# Kotliar–Ruckenstein saddle point and Gutzwiller approximation: limits and scaling

## Statement

The one-band Hubbard model on $N$ equivalent sites is

$$H=\sum_{k\sigma}\varepsilon_k c^\dagger_{k\sigma}c_{k\sigma}+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad U>0,\qquad \sum_k\varepsilon_k=0 .$$

The temperature is zero, the states are spatially uniform, and energies are per site. The spin densities obey $0<n_\sigma<1$, the filling is $n=n_\uparrow+n_\downarrow=1-\delta$, and $D$ is the probability of double occupancy. The free Fermi sea of spin $\sigma$ has kinetic energy $\bar\varepsilon_\sigma$. Results 2 to 4 concern the paramagnetic state, for which $\varepsilon_0(\delta)=\bar\varepsilon_\uparrow+\bar\varepsilon_\downarrow<0$ counts both spins.

**1. Equivalence.** The static Kotliar–Ruckenstein saddle point and the Gutzwiller approximation give the same energy functional,

$$E(D)=\sum_\sigma z_\sigma^2\,\bar\varepsilon_\sigma+UD,\qquad z_\sigma=\frac{e\,p_\sigma+p_{-\sigma}\,d}{\sqrt{n_\sigma(1-n_\sigma)}},\tag{1}$$

with $d^2=D$, $p_\sigma^2=n_\sigma-D$ and $e^2=1-n+D$. The quasiparticle weight is $Z=z_\sigma^2$ and the mass ratio is $m^*/m=1/Z$.

**2. Half filling.** At $\delta=0$ the weight is $Z=8D(1-2D)$. With $U_c=8|\varepsilon_0(0)|$ and $u=U/U_c\le1$, the minimum has

$$D=\frac{1-u}{4},\qquad Z=1-u^2,\qquad E=-|\varepsilon_0|(1-u)^2 .\tag{2}$$

For $u\ge1$, $D=Z=E=0$.

**3. Any filling.** Define the coupling

$$v=\frac{U(1-\delta^2)}{8|\varepsilon_0(\delta)|},$$

which equals $u$ at half filling. For $\delta\ne0$ the minimum is given by the single root $|\delta|<y<1$ of

$$1-y=v\left(1-\frac{\delta^2}{y^2}\right),\tag{3}$$

through

$$Z=1-\frac{(1-y)^2}{1-\delta^2},\qquad D=\frac{(y-\delta)^2}{4y}.\tag{4}$$

**4. Gap.** For $u>1$ the chemical potential jumps at $n=1$ by

$$\Delta=U\sqrt{1-1/u}.\tag{5}$$

## Proof of the equivalence

### Saddle point

Bosons $e$, $p_\sigma$ and $d$ label the empty, singly occupied and doubly occupied states of a site, and fermions $f_\sigma$ carry the statistics. Physical states satisfy

$$e^\dagger e+\sum_\sigma p_\sigma^\dagger p_\sigma+d^\dagger d=1,\qquad f_\sigma^\dagger f_\sigma=p_\sigma^\dagger p_\sigma+d^\dagger d .$$

The interaction becomes $Ud^\dagger d$, and the electron becomes $c_\sigma=\hat z_\sigma f_\sigma$ with

$$\hat z_\sigma=(1-d^\dagger d-p_\sigma^\dagger p_\sigma)^{-1/2}\,(e^\dagger p_\sigma+p_{-\sigma}^\dagger d)\,(1-e^\dagger e-p_{-\sigma}^\dagger p_{-\sigma})^{-1/2}.$$

Both outer factors equal one in each allowed transition between physical states. Their inclusion is the convention that defines this saddle point.

Replace the bosons by uniform, static, non-negative numbers, and impose the constraints by multipliers $\lambda$ and $\lambda_\sigma$. With fermion occupations $n_{k\sigma}$ at fixed $n_\sigma$, the energy is

$$\mathcal E=\frac1N\sum_{k\sigma}(z_\sigma^2\varepsilon_k+\lambda_\sigma)n_{k\sigma}+Ud^2+\lambda\Big(e^2+\sum_\sigma p_\sigma^2+d^2-1\Big)-\sum_\sigma\lambda_\sigma(p_\sigma^2+d^2).$$

Stationarity in the multipliers gives $p_\sigma^2=n_\sigma-D$ and $e^2=1-n+D$ and removes the multiplier terms. The outer factors of $\hat z_\sigma$ become $(1-n_\sigma)^{-1/2}$ and $n_\sigma^{-1/2}$. A positive factor $z_\sigma^2$ preserves the order of the levels, so the fermions fill the free Fermi sea, and $\mathcal E$ reduces to (1). Stationarity in the amplitudes is then the Lagrange condition for $dE/dD=0$.

At chemical potential $\mu$ the electron propagator is $z_\sigma^2/(\omega+\mu-\lambda_\sigma-z_\sigma^2\varepsilon_k)$, where $\omega$ is an energy. Thus $z_\sigma^2$ is both the pole weight and the factor by which the band narrows.

### Gutzwiller approximation

In the free Fermi sea the four local states $\Gamma=0,\uparrow,\downarrow,2$ have probabilities

$$w^0_0=(1-n_\uparrow)(1-n_\downarrow),\qquad w^0_\sigma=n_\sigma(1-n_{-\sigma}),\qquad w^0_2=n_\uparrow n_\downarrow .$$

The Gutzwiller state multiplies each configuration by a factor $\gamma_\Gamma$ per site. At fixed particle numbers this amounts to a factor $g=\gamma_0\gamma_2/(\gamma_\uparrow\gamma_\downarrow)$ per doubly occupied site. The approximation consists in averaging these factors independently on each site, so that the new probabilities are $w_\Gamma=\gamma_\Gamma^2w^0_\Gamma$. The $\gamma_\Gamma$ are chosen to preserve the normalisation and the densities, which makes $w_0=e^2$, $w_\sigma=p_\sigma^2$ and $w_2=d^2$.

At either end of a hop of spin $\sigma$, the opposite spin is absent with probability $1-n_{-\sigma}$ and present with probability $n_{-\sigma}$. Each end therefore contributes

$$(1-n_{-\sigma})\gamma_0\gamma_\sigma+n_{-\sigma}\gamma_{-\sigma}\gamma_2=\frac{e\,p_\sigma+p_{-\sigma}\,d}{\sqrt{n_\sigma(1-n_\sigma)}}=z_\sigma .$$

The two ends give $z_\sigma^2$, and the energy is again (1). Since $g=ed/(p_\uparrow p_\downarrow)$ increases monotonically with $D$, minimising over $g$ is the same as minimising over $D$.

## Dimensional analysis and reduction to one equation

The lattice constant drops out of zone averages, leaving $U$ and the hopping amplitudes as the dimensional quantities. The pure numbers $Z$ and $D$ are therefore functions of $U/t$, of the hopping ratios and of $\delta$, where $t$ is one hopping amplitude. Result 3 goes further: $U/t$ and the hopping ratios combine into the single number $v$.

To prove it, put $y=(e+d)^2$ in the paramagnetic state. From $e^2-d^2=\delta$ follow

$$e=\frac{y+\delta}{2\sqrt y},\qquad d=\frac{y-\delta}{2\sqrt y},\qquad 2p^2=1-\frac{y^2+\delta^2}{2y},$$

with $y\ge|\delta|$. Inserting these in $Z=4p^2y/(1-\delta^2)$ gives (4), and the energy becomes

$$E=\varepsilon_0+U\left[\frac{(1-y)^2}{8v}+\frac{(y-\delta)^2}{4y}\right].\tag{6}$$

The bracket is strictly convex in $y$, and its derivative vanishes when (3) holds. For $\delta\neq0$ the derivative is negative at $y=|\delta|$ and positive at $y=1$, so one minimum lies between them.

At $\delta=0$, (4) gives $y=4D$ and $Z=8D(1-2D)$. The minimum lies at $y=1-u$ for $u<1$ and at the boundary $y=0$ for $u\ge1$. This proves result 2.

## Limits in the interaction

### Half filling

Written out, the energy (2) is

$$E=\varepsilon_0+\frac U4-\frac{U^2}{64|\varepsilon_0|},$$

the sum of the free energy, the Hartree term and a quadratic correlation term. The mass has the limits

$$\frac{m^*}{m}=1+u^2+O(u^4)\quad(u\to0),\qquad \frac{m^*}{m}=\frac1{2(1-u)}+\frac14+O(1-u)\quad(u\to1^-).$$

The crossover between them may be placed at $Z=1/2$, where $u=1/\sqrt2$.

### Weak coupling at fixed doping

Put $s=1-y$. Equation (3) reads $s=v(1-\delta^2)-2v\delta^2s+O(vs^2)$. One iteration gives $s=v(1-\delta^2)(1-2v\delta^2)+O(v^3)$, and hence

$$Z=1-(1-\delta^2)\,v^2\,(1-4v\delta^2)+O(v^4).\tag{7}$$

Doping introduces a cubic term that is absent at half filling.

### Strong coupling at fixed doping

Equation (3) can be written as $y=|\delta|\,[1-(1-y)/v]^{-1/2}$. For large $v$ this gives $y=|\delta|\,[1+(1-|\delta|)/(2v)+O(v^{-2})]$, so that

$$Z=\frac{2|\delta|}{1+|\delta|}\left[1+\frac{1-|\delta|}{2v}+O(v^{-2})\right].\tag{8}$$

Because $y>|\delta|$ and $Z$ increases with $y$ below $y=1$, the prefactor is a lower bound on $Z$. The doped state keeps a finite weight at every $U$.

## Limits in the doping

The expansions below hold at fixed $v$. Let $\varepsilon_F=d\varepsilon_0/dn$ be the free Fermi energy at half filling, with a finite density of states there. Then $v=u\,[1-\varepsilon_F\delta/|\varepsilon_0(0)|+O(\delta^2)]$ converts them to fixed $U$.

### Small doping below the transition

For $v<1$, iteration of (3) from $y=1-v$ gives $y=1-v+v\delta^2/(1-v)^2+O(\delta^4)$. Therefore

$$Z=1-v^2+v^2\delta^2\left[\frac{2}{(1-v)^2}-1\right]+O(\delta^4).\tag{9}$$

### Small doping above the transition

For $v>1$ define $\zeta=\sqrt{1-1/v}$. Equation (3) becomes $\delta^2/y^2=\zeta^2+y/v$, with solution $y=|\delta|/\zeta-\delta^2/(2v\zeta^4)+O(|\delta|^3)$. Using $1/v=1-\zeta^2$ in (4) gives

$$Z=\frac{2|\delta|}{\zeta}-\left(1+\frac1{\zeta^4}\right)\delta^2+O(|\delta|^3).\tag{10}$$

Both $Z$ and $D$ are of first order in $\delta$, so $v$ may be replaced by $u$ in the first-order energy. With $8|\varepsilon_0|=U(1-\zeta^2)$,

$$E=\varepsilon_0Z+UD=\frac U2\,(\zeta|\delta|-\delta)+O(\delta^2).$$

The chemical potential $\mu=-dE/d\delta$ tends to $U(1-\zeta)/2$ on the hole side and to $U(1+\zeta)/2$ on the electron side. Their difference proves (5). Its limits are

$$\Delta=U_c\sqrt{u-1}\left[1+\frac{u-1}{2}+\dots\right]\quad(u\to1^+),\qquad \Delta=U-\frac{U_c}{2}-\frac{U_c^2}{8U}+\dots\quad(u\to\infty).$$

Since $\Delta=U_c\sqrt{(u-1)+(u-1)^2}$, the square-root law crosses over to linear growth at $u=2$, where the two terms are equal.

### Critical region

The corrections in (9) and (10) diverge as $v\to1$. Multiplying (3) by $y^2$ gives the cubic $y^3+(v-1)y^2=v\delta^2$, which a rescaling reduces to one parameter:

$$y=(v\delta^2)^{1/3}\phi(X),\qquad X=\frac{v-1}{(v\delta^2)^{1/3}},\qquad \phi^3+X\phi^2=1 .\tag{11}$$

Here $\phi$ is the positive root. For small $y$, (4) gives $Z=2y+O(y^2)$. Iterating $\phi=-X+\phi^{-2}$, expanding about $\phi=1$, and iterating $\phi=(X+\phi)^{-1/2}$ give the three rows below, in that order.

| Regime | $\phi(X)$ | Leading $Z$ near $v=1$, $\delta=0$ |
|---|---|---|
| $X\ll-1$, correlated metal | $\lvert X\rvert+X^{-2}+\dots$ | $2(1-v)$ |
| $\lvert X\rvert\ll1$, critical | $1-X/3+\dots$ | $2\lvert\delta\rvert^{2/3}$ |
| $X\gg1$, doped insulator | $X^{-1/2}-\tfrac12X^{-2}+\dots$ | $2\lvert\delta\rvert/\sqrt{v-1}$ |

The crossovers lie at $|X|=1$, that is, at the doping

$$\delta^*=\frac{|v-1|^{3/2}}{\sqrt v}.\tag{12}$$

Near the transition, (9) and (10) require $|\delta|\ll\delta^*$.

The quasiparticle weight $Z$ is plotted against the coupling $v$, from (2) at half filling and from (3) and (4) at three fixed dopings. At $\delta=0$ it follows $1-v^2$ and vanishes at $v=1$. Doping rounds this kink over a range of $v$ that widens with $|\delta|$, and leaves a finite weight for $v>1$ that grows with $|\delta|$.

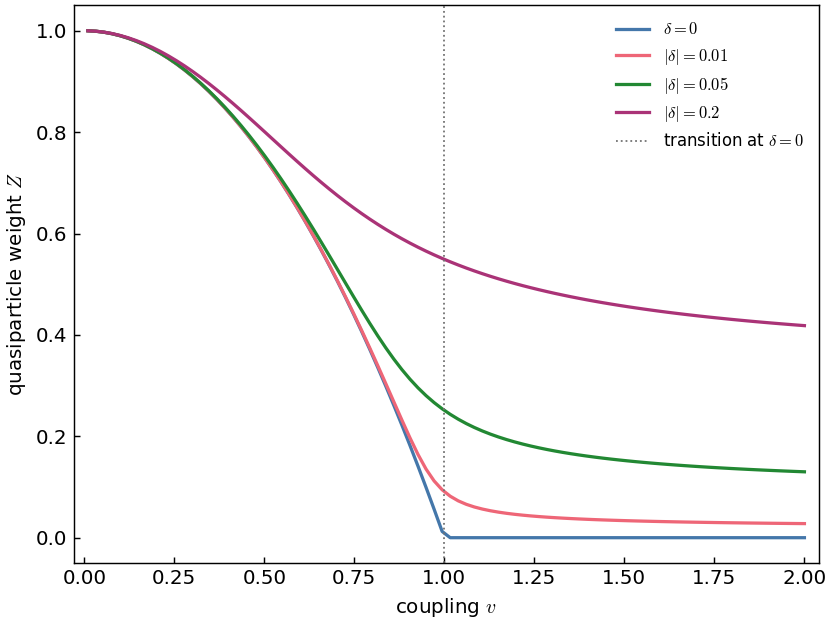

### Nearly empty band

For $n\to0$, equation (3) linearises to $s=2v(n-s)$, so $s=2vn/(1+2v)+O(n^2)$. Equations (4) and (6) give

$$Z=1-\frac{2v^2n}{(1+2v)^2}+O(n^2),\qquad E-\varepsilon_0=\frac{n^2}{4}\,\frac{U}{1+2v}\,[1+O(n)].\tag{13}$$

In this limit $\varepsilon_0/n$ tends to the band minimum $\varepsilon_{\min}$, so $v\to U/(4|\varepsilon_{\min}|)$. The effective repulsion $U/(1+2v)$ crosses over at $U=2|\varepsilon_{\min}|$ from the bare value $U$ to the saturation value $2|\varepsilon_{\min}|$.

## A model dimer band under pressure

Consider a model of the κ-(ET)₂X kind, assumed to have one orbital and one fermion per dimer on an anisotropic triangular lattice. With dimensionless wave numbers and $t,t'\ge0$,

$$\varepsilon_k=-2t(\cos k_x+\cos k_y)-2t'\cos(k_x+k_y).$$

All numbers below belong to this model.

### Band shape

With $a=(k_x+k_y)/2$ and $b=(k_x-k_y)/2$, the band is $-4t\cos a\cos b-2t'\cos2a$. By symmetry the zone average equals the average over $0\le a\le\pi/2$, $0\le b\le\pi$. States with $b<b_F(a)$ are filled, where

$$\cos b_F=-\frac{\varepsilon_F+2t'\cos2a}{4t\cos a},$$

and $b_F=0$ or $\pi$ where the right side lies above $1$ or below $-1$. Here $\varepsilon_F$ is the Fermi energy at the filling considered. Integration over $b$ gives

$$n=\frac4{\pi^2}\int_0^{\pi/2}b_F\,da,\qquad \varepsilon_0=-\frac4{\pi^2}\int_0^{\pi/2}\left(4t\cos a\sin b_F+2t'b_F\cos2a\right)da .\tag{14}$$

At half filling and $t'=0$, $b_F=\pi/2$ and $U_c=128t/\pi^2$. At $t=0$ the sea is $a<\pi/4$ and $U_c=32t'/\pi$. In each of these seas the omitted hopping term averages to zero. Neither limit therefore has a linear correction, and by the variational principle both are lower bounds on $U_c$. They cross at $t'/t=4/\pi$.

For an assumed ratio $t'/t$ = 0.8, equation (14) at $n=1$ gives $\varepsilon_F/t$ = 0.756, $|\varepsilon_0|/t$ = 1.86 and $U_c/t$ = 14.8.

### Pressure scales

Assume that $U$ and $t'/t$ are independent of the pressure $P$ and that $t=t_0e^{P/P_0}$. The assumed values are $U$ = 800 meV, $t_0$ = 50 meV and $P_0$ = 2 GPa. At zero pressure $U_c$ = 742 meV, which is less than $U$, so the model is insulating. The transition lies at $P_c=P_0\ln[U/U_c(P=0)]$ = 0.150 GPa.

With $r=(P-P_c)/P_0$ the coupling is $u=e^{-r}$, and (2) and (5) become

$$Z=1-e^{-2r}=2r\,(1-r+\dots)\quad(r>0),$$

$$\Delta=U\sqrt{1-e^{-|r|}}=U\sqrt{|r|}\left(1-\frac{|r|}{4}+\dots\right)\quad(r<0).$$

The crossover $Z=1/2$ lies at $P_c+\tfrac12P_0\ln2$ = 0.843 GPa.

In the table, $u$, $Z$, $D$ and $\Delta$ refer to half filling. The last two columns refer to a hole doping $\delta$ = 0.01, with $\varepsilon_0(\delta)$ recomputed from (14) and $y$ taken from (3).

| $P$ (GPa) | $u$ | $Z$ | $D$ | $\Delta$ (meV) | $X$, doped | $Z$, doped |
|---|---|---|---|---|---|---|
| 0 | 1.08 | 0 | 0 | 215 | 1.55 | 0.0627 |
| 0.1 | 1.03 | 0 | 0 | 126 | 0.451 | 0.0796 |
| 0.3 | 0.928 | 0.139 | 0.0181 | 0 | −1.68 | 0.168 |
| 0.8 | 0.722 | 0.478 | 0.0694 | 0 | −6.74 | 0.484 |
| 2 | 0.397 | 0.843 | 0.151 | 0 | −17.8 | 0.844 |

At zero pressure (12) gives $\delta^*$ = 0.0192, which exceeds the chosen doping. The first term of (10) gives $Z$ = 0.0765 and its two terms together give 0.0550; the full solution, 0.0627, lies between them. At 0.1 GPa the doped band is in the critical region $|X|<1$. At 2 GPa it is a correlated metal, and (9) gives 0.844, in agreement with the table.

To leading order in $\delta$, the condition $|X|<1$ is $|P-P_c|<P_0|\delta|^{2/3}$. The chosen doping thus rounds the transition of the model over a pressure half-width of 0.0928 GPa.